\section*{Peierls gap and transition temperature of an adatom chain}

\subsection*{1. The model and the claim}

A chain of adatoms is represented by a model: a ring of $N$ sites with spacing $a$, one orbital per site, nearest-neighbour hopping $-t$ with $t>0$, and one electron per site. $N$ is a multiple of 4 and is sent to infinity. The undistorted band is
\begin{equation}
\varepsilon_k=-2t\cos ka ,
\end{equation}
and half filling puts the Fermi points at $k=\pm\pi/2a$.

\textbf{Predict.} Which wave vector joins the two Fermi points, and what period does it impose on the chain?

It is $Q=\pi/a$, so the period becomes $2a$. Two patterns with this period are compared.

\begin{itemize}
\item \emph{Site modulation}: the on-site energies become $(-1)^j\Delta$.
\item \emph{Bond modulation}: the hoppings become $-[t+(-1)^j\delta]$, and $\Delta=2\delta$.
\end{itemize}

The pattern couples the state $k$ to $k+Q$. Since $\varepsilon_{k+Q}=-\varepsilon_k$, each pair is described by a $2\times2$ matrix,
\begin{equation}
h_k=\varepsilon_k\sigma_z+\Delta\,\sigma_x \ \text{(site)},\qquad
h_k=\varepsilon_k\sigma_z-\Delta\sin ka\;\sigma_y \ \text{(bond)}.
\label{eq:h}
\end{equation}
The Pauli matrices anticommute, so $h_k^2=E^2$ and the energies are $\pm E$. With $y=\pi/2-ka$ measured from the Fermi point,
\begin{equation}
E(y)=\sqrt{4t^2\sin^2y+\Delta^2F(y)},\qquad
F=1\ \text{(site)},\quad F=\cos^2y\ \text{(bond)}.
\label{eq:E}
\end{equation}
For $0<\Delta<2t$ the smallest $E$ is $\Delta$, at $y=0$. The full gap is therefore $2\Delta$ in both patterns.

Let the displacement amplitude be $u$, with $\Delta=gu$ and an elastic energy $Ku^2/2$ per site. The dimensionless coupling is defined by
\begin{equation}
\lambda=\frac{g^2}{\pi tK},\qquad
\frac{Ku^2}{2}=\frac{\Delta^2}{2\pi t\lambda}.
\label{eq:lambda}
\end{equation}
This convention fixes the exponents below. Write $c=0$ for site and $c=1$ for bond modulation. The claim, for $\Delta_0\ll t$ and $k_BT_{MF}\ll t$, is
\begin{equation}
\Delta_0=8t\,e^{-c-1/\lambda},\qquad
\frac{2\Delta_0}{k_BT_{MF}}=\frac{2\pi}{e^{\gamma}}=3.53,
\label{eq:claim}
\end{equation}
where $\gamma$ is Euler's constant, $\Delta_0$ is the half-gap at zero temperature and $T_{MF}$ is the mean-field transition temperature.

\subsection*{2. First route: minimise the energy of the bands}

\textbf{Step 1: the electronic energy.} At zero temperature both spins fill the lower band. There are $N/2$ pairs $(k,k+Q)$ and two spins, so the energy per site is the average of $-E$:
\begin{equation}
\epsilon_{el}(\Delta)=-\frac{2}{\pi}\int_0^{\pi/2}E(y)\,dy .
\end{equation}

\textbf{Predict.} The elastic cost grows as $\Delta^2$. Does the electronic gain grow faster or more slowly than this as $\Delta\to0$?

Differentiate, and set $z=\Delta/2t$:
\begin{equation}
\frac{d\epsilon_{el}}{d\Delta}=-\frac{\Delta}{\pi t}\,L(z),\qquad
L(z)=\int_0^{\pi/2}\frac{F(y)\,dy}{\sqrt{\sin^2y+z^2F(y)}} .
\label{eq:L}
\end{equation}
At $z=0$ the integrand behaves as $1/y$ near the Fermi point, so $L$ diverges logarithmically. The gain wins at small $\Delta$.

\textbf{Step 2: the constant beside the logarithm.} Substitute $s=\sin y$. For site modulation,
\begin{equation}
L=\int_0^1\frac{ds}{\sqrt{s^2+z^2}}
+\int_0^1\left(\frac{1}{\sqrt{1-s^2}}-1\right)\frac{ds}{\sqrt{s^2+z^2}} .
\end{equation}
The first integral is $\operatorname{arsinh}(1/z)\to\ln(2/z)$. In the second, $z$ may be set to zero because the bracket vanishes as $s^2/2$. With $s=\sin\theta$ it becomes
\begin{equation}
\int_0^{\pi/2}\frac{1-\cos\theta}{\sin\theta}\,d\theta
=\int_0^{\pi/2}\tan\frac{\theta}{2}\,d\theta=\ln2 .
\end{equation}

For bond modulation the factor $1/\sqrt{1-s^2}$ is replaced by $\sqrt{1-s^2}$, and the root in the denominator by $\sqrt{z^2+(1-z^2)s^2}$. The first integral still tends to $\ln(2/z)$.

\textbf{Predict.} By how much does the second integral change?

Use
\begin{equation}
\frac{\sqrt{1-s^2}}{s}=\frac{1}{s\sqrt{1-s^2}}-\frac{s}{\sqrt{1-s^2}} .
\end{equation}
The last term integrates to $-1$ between 0 and 1. Hence, for $z\to0$,
\begin{equation}
L(z)\to\ln\frac4z-c=\ln\frac{8t}{\Delta}-c .
\label{eq:Lasym}
\end{equation}

\textbf{Step 3: the energy gain.} Integrating (\ref{eq:L}) from 0 to $\Delta$ gives
\begin{equation}
\epsilon_{el}(\Delta)-\epsilon_{el}(0)=-\frac{\Delta^2}{2\pi t}
\left(\ln\frac{8t}{\Delta}+\frac12-c\right).
\label{eq:gain}
\end{equation}
Its leading part is proportional to $-\Delta^2\ln(t/\Delta)$.

\textbf{Step 4: the minimum.} Add the elastic energy (\ref{eq:lambda}). The derivative of the total energy per site $W$ is
\begin{equation}
\frac{dW}{d\Delta}=\frac{\Delta}{\pi t}
\left(\frac1\lambda+c-\ln\frac{8t}{\Delta}\right).
\end{equation}
It is negative below $\Delta_0=8t\,e^{-c-1/\lambda}$ and positive above it, so $\Delta_0$ is a minimum. Inserting $\Delta_0$ in $W$ gives an energy $-\Delta_0^2/(4\pi t)$ per site relative to the undistorted chain, in both patterns.

\textbf{Step 5: finite temperature.} The levels come in pairs $\pm E$, so half filling keeps the chemical potential at zero. The electronic free energy per site is
\begin{equation}
f_{el}=-\frac{4k_BT}{\pi}\int_0^{\pi/2}
\ln\left[2\cosh\frac{E(y)}{2k_BT}\right]dy .
\end{equation}

\textbf{Predict.} Which factor enters the integrand of the gap equation?

Differentiating the logarithm gives $\tanh(E/2k_BT)$. For $\Delta\neq0$ the condition of equilibrium is
\begin{equation}
\frac1\lambda=2t\int_0^{\pi/2}\frac{F(y)}{E(y)}\tanh\frac{E(y)}{2k_BT}\,dy .
\label{eq:gapT}
\end{equation}
Since $\tanh(E/2k_BT)/E$ falls as $E$ or $T$ grows, the right side falls with both $\Delta$ and $T$. A solution with $\Delta>0$ therefore exists below the temperature at which (\ref{eq:gapT}) holds with $\Delta=0$, and disappears above it. This temperature is $T_{MF}$:
\begin{equation}
\frac1\lambda=\int_0^{\pi/2}\frac{F(y)}{\sin y}\tanh(\tau\sin y)\,dy,
\qquad \tau=\frac{t}{k_BT_{MF}} .
\label{eq:Tc}
\end{equation}

\textbf{Step 6: evaluate it for $\tau\gg1$.} The split of Step 2 applies again. The parts away from the Fermi point contribute $\ln2-c$, since the hyperbolic tangent tends to 1 there. The remaining integral is treated by parts:
\begin{equation}
\int_0^1\frac{\tanh\tau s}{s}\,ds\to
\ln\tau-\int_0^\infty\frac{\ln x}{\cosh^2x}\,dx .
\end{equation}
To find the constant, expand $1/\cosh^2x$ in powers of $e^{-2x}$. For $p>1$,
\begin{equation}
\int_0^\infty\frac{x^p}{\cosh^2x}\,dx=2^{1-p}\,\Gamma(p+1)\,\eta(p),
\qquad \eta(p)=\sum_{m=1}^{\infty}\frac{(-1)^{m+1}}{m^p},
\end{equation}
and analytic continuation carries this to $p=0$. There $\eta(0)=1/2$ and $\eta'(0)=\tfrac12\ln(\pi/2)$. The derivative with respect to $p$ at $p=0$ gives
\begin{equation}
\int_0^\infty\frac{\ln x}{\cosh^2x}\,dx=\ln\frac{\pi}{4}-\gamma .
\end{equation}
Equation (\ref{eq:Tc}) becomes
\begin{equation}
\frac1\lambda=\ln\frac{8e^\gamma t}{\pi k_BT_{MF}}-c,
\qquad k_BT_{MF}=\frac{8e^\gamma}{\pi}\,t\,e^{-c-1/\lambda}
=\frac{e^\gamma}{\pi}\Delta_0 .
\end{equation}
The pattern constant $c$ cancels from the ratio, and (\ref{eq:claim}) follows.

\subsection*{3. Second route: balance the force with Green functions}

This route starts again from the matrices (\ref{eq:h}).

\textbf{Step 1: the force.} By the Hellmann--Feynman theorem in thermal equilibrium, the electronic force conjugate to $\Delta$ is minus the thermal average of $\partial H/\partial\Delta$. The matrix of occupations is
\begin{equation}
n(h_k)=\frac12+k_BT\sum_{n}\frac{1}{i\omega_n-h_k},
\qquad \omega_n=(2n+1)\pi k_BT ,
\end{equation}
with the sum over all integers $n$ taken symmetrically. Because $h_k^2=E^2$,
\begin{equation}
\frac{1}{i\omega_n-h_k}=-\frac{i\omega_n+h_k}{\omega_n^2+E^2} .
\end{equation}

\textbf{Predict.} Which part survives when this is multiplied by $\partial h_k/\partial\Delta$ and the trace is taken?

Only the part of $h_k$ proportional to $\Delta$ does, and it gives $-2\Delta F/(\omega_n^2+E^2)$. Balancing this against the elastic force $-\Delta/(\pi t\lambda)$ per site yields
\begin{equation}
\frac{1}{\pi t\lambda}=2k_BT\sum_n
\left\langle\frac{F}{\omega_n^2+E^2}\right\rangle ,
\label{eq:force}
\end{equation}
where the brackets denote the average over $k$.

\textbf{Step 2: momentum first.} Put $R=\sqrt{\omega^2+\Delta^2}$ and $P=\sqrt{\omega^2+4t^2}$. For site modulation the standard average of $1/(A+B\cos^2ka)$, which is $1/\sqrt{A(A+B)}$, gives
\begin{equation}
\left\langle\frac{1}{\omega^2+E^2}\right\rangle=\frac{1}{R\sqrt{R^2+4t^2}} .
\end{equation}
For bond modulation the denominator is $D=P^2\cos^2ka+R^2\sin^2ka$. The two averages $\langle\cos^2ka/D\rangle$ and $\langle\sin^2ka/D\rangle$ add up to $1/(PR)$, and with weights $P^2$ and $R^2$ they add up to 1. Solving these two equations gives
\begin{equation}
\left\langle\frac{\sin^2ka}{D}\right\rangle=\frac{1}{R(R+P)}
=\frac{1}{RP}-\frac{1}{P(R+P)} .
\label{eq:bondavg}
\end{equation}

\textbf{Step 3: the gap at zero temperature.} The sum $2\pi k_BT\sum_n$ becomes $\int d\omega$ over the whole axis. For site modulation,
\begin{equation}
\frac1\lambda=2t\int_0^\infty\frac{d\omega}{R\sqrt{R^2+4t^2}} .
\end{equation}
Choose a frequency $X$ with $\Delta\ll X\ll t$. Below $X$ the second root is $2t$, and above $X$ the gap drops out of $R$:
\begin{equation}
\int_0^X\frac{d\omega}{\sqrt{\omega^2+\Delta^2}}
+\int_X^\infty\frac{2t\,d\omega}{\omega\sqrt{\omega^2+4t^2}}
\to\ln\frac{2X}{\Delta}+\ln\frac{4t}{X}=\ln\frac{8t}{\Delta} .
\label{eq:split}
\end{equation}
The auxiliary frequency cancels.

\textbf{Predict.} What does the last term of (\ref{eq:bondavg}) add for bond modulation?

It has no singularity at small $\omega$, so $\Delta$ may be set to zero in it. With $\omega=2tw$ the contribution is
\begin{equation}
-\int_0^\infty\frac{dw}{\sqrt{1+w^2}\,\bigl(w+\sqrt{1+w^2}\bigr)}
=-\int_0^\infty\left(1-\frac{w}{\sqrt{1+w^2}}\right)dw=-1 .
\end{equation}
In this limit the term $1/(RP)$ gives the site result. Thus $1/\lambda=\ln(8t/\Delta_0)-c$, which is the gap in (\ref{eq:claim}).

\textbf{Step 4: the transition.} Set $\Delta=0$ and keep the sum over frequencies. Choose $X=2\pi Mk_BT$ with an integer $M$ and $k_BT\ll X\ll t$. Above $X$ the frequencies $\omega_n$ are midpoints of cells of width $2\pi k_BT$, so the sum tends to the second integral in (\ref{eq:split}). Below $X$ the first integral is replaced by
\begin{equation}
\sum_{n=0}^{M-1}\frac{2\pi k_BT}{\omega_n}
=\sum_{n=0}^{M-1}\frac{2}{2n+1}\to\ln(4M)+\gamma
=\ln\frac{2e^\gamma X}{\pi k_BT} .
\end{equation}

\textbf{Predict.} Can the ratio be read off now, before the high-frequency part is written out?

It can. The high-frequency part and the term $-c$ are the same in both conditions, and so is $1/\lambda$. The low-frequency parts must then agree:
\begin{equation}
\frac{2X}{\Delta_0}=\frac{2e^\gamma X}{\pi k_BT_{MF}}
\quad\Longrightarrow\quad
\frac{2\Delta_0}{k_BT_{MF}}=\frac{2\pi}{e^\gamma} .
\end{equation}

\subsection*{4. What each route assumes}

\textbf{Both routes} take independent electrons, perfect nesting $\varepsilon_{k+Q}=-\varepsilon_k$, half filling, a static classical displacement with one amplitude along the whole chain, $\Delta$ linear in $u$, and a quadratic elastic energy. Their closed formulas use $\Delta_0\ll t$ and $k_BT_{MF}\ll t$.

\textbf{The first route} assumes in addition that equilibrium is the minimum of a free energy built from the levels $\pm E$. It yields the energy gain (\ref{eq:gain}) and shows that the stationary point is a minimum.

\textbf{The second route} assumes a thermal occupation matrix and the Hellmann--Feynman theorem. It yields the stationary condition. That the stationary point is stable is taken from the first route.

\subsection*{5. Relaxing two assumptions}

\textbf{Imperfect nesting.} Couple parallel chains at distance $b$ by an interchain hopping that adds $\eta(q)=-2t_\perp\cos qb$ to the energy, $q$ being the transverse wave vector. Keep the modulation in phase from chain to chain. The states $k$ and $k+Q$ then both shift by $\eta$, and the levels are $\eta\pm E$. The shift $q\to q+\pi/b$ reverses $\eta$, so the chemical potential stays at zero.

\textbf{Predict.} Does this strengthen or weaken the electronic response?

The factor $\tanh(E/2k_BT)$ is replaced, with $x=E/k_BT$ and $v=\eta/k_BT$, by
\begin{equation}
\frac12\left(\tanh\frac{x+v}{2}+\tanh\frac{x-v}{2}\right)
=\frac{\sinh x}{\cosh x+\cosh v}\le\tanh\frac x2 .
\end{equation}
Equality requires $v=0$ when $x>0$. At and above the old $T_{MF}$ the response is thus too weak to balance the elastic force. Any temperature at which the undistorted chains become unstable to this in-phase pattern lies below $T_{MF}$.

\textbf{Fluctuations.} Period doubling has two equivalent ground states, $s=+1$ and $s=-1$. Let an isolated chain have a fixed amplitude and independent domain walls, each with a finite energy $E_w$ and weight $r=e^{-E_w/k_BT}$ at every allowed position. Each wall reverses $s$, so across $m$ positions
\begin{equation}
\langle s_0s_m\rangle=\sum_{l=0}^{m}\binom ml\frac{(-r)^l}{(1+r)^m}
=\left(\frac{1-r}{1+r}\right)^m .
\end{equation}
For every $T>0$ this tends to zero as $m\to\infty$. The isolated chain in this wall model has no ordered phase at finite temperature, and its transition temperature falls from $T_{MF}$ to zero.

\subsection*{6. Numbers for the model chain}

Take an assumed hopping $t=$ 0.5 eV and an assumed coupling $\lambda=$ 0.25, the same for both patterns.

\textbf{Predict.} By what factor do the two gaps differ?

The factor is $e$, from the constant $c$. The last column solves $L(\Delta/2t)=1/\lambda$ with the full integral (\ref{eq:L}).

\begin{center}
\begin{tabular}{lcccc}
Pattern & $\Delta_0$ (meV) & $2\Delta_0$ (meV) & $T_{MF}$ (K) & $\Delta_0$, full integral (meV)\\
\hline
Site & 73.3 & 147 & 482 & 73.0\\
Bond & 27.0 & 53.9 & 177 & 27.0
\end{tabular}
\end{center}

For these parameters the closed formula and the full integral agree within one percent. The values belong to the model.

The full bond gap rises visibly above its closed formula at strong coupling, while the full site gap stays close to its own. The curves give the zero-temperature half-gap $\Delta_0$ against $\lambda$ for both patterns, with the hopping held at $t=$ 0.5 eV. At the marked coupling of the table, $\lambda=$ 0.25, formula and full integral nearly coincide in each pattern.

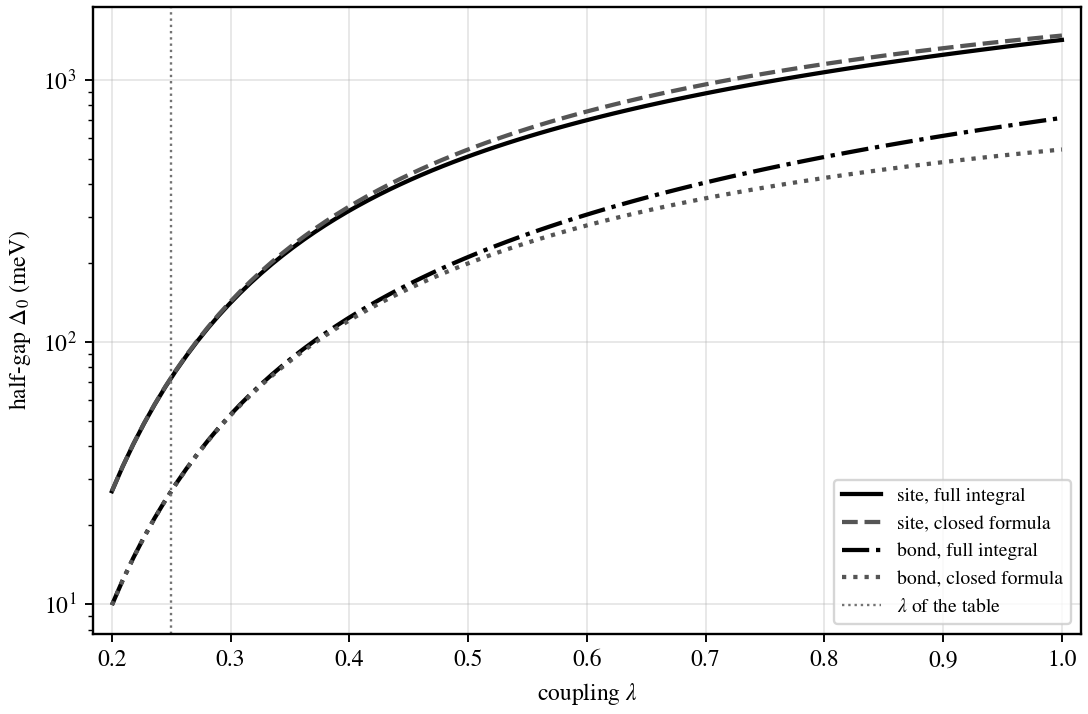

\textbf{Try it.} A made-up reading gives a full zero-temperature gap of 100 meV. Find $T_{MF}$ without knowing $t$, $\lambda$ or the pattern.

\textbf{Answer.} The ratio in (\ref{eq:claim}) contains none of the three, so $T_{MF}=e^\gamma(2\Delta_0)/(2\pi k_B)=$ 329 K.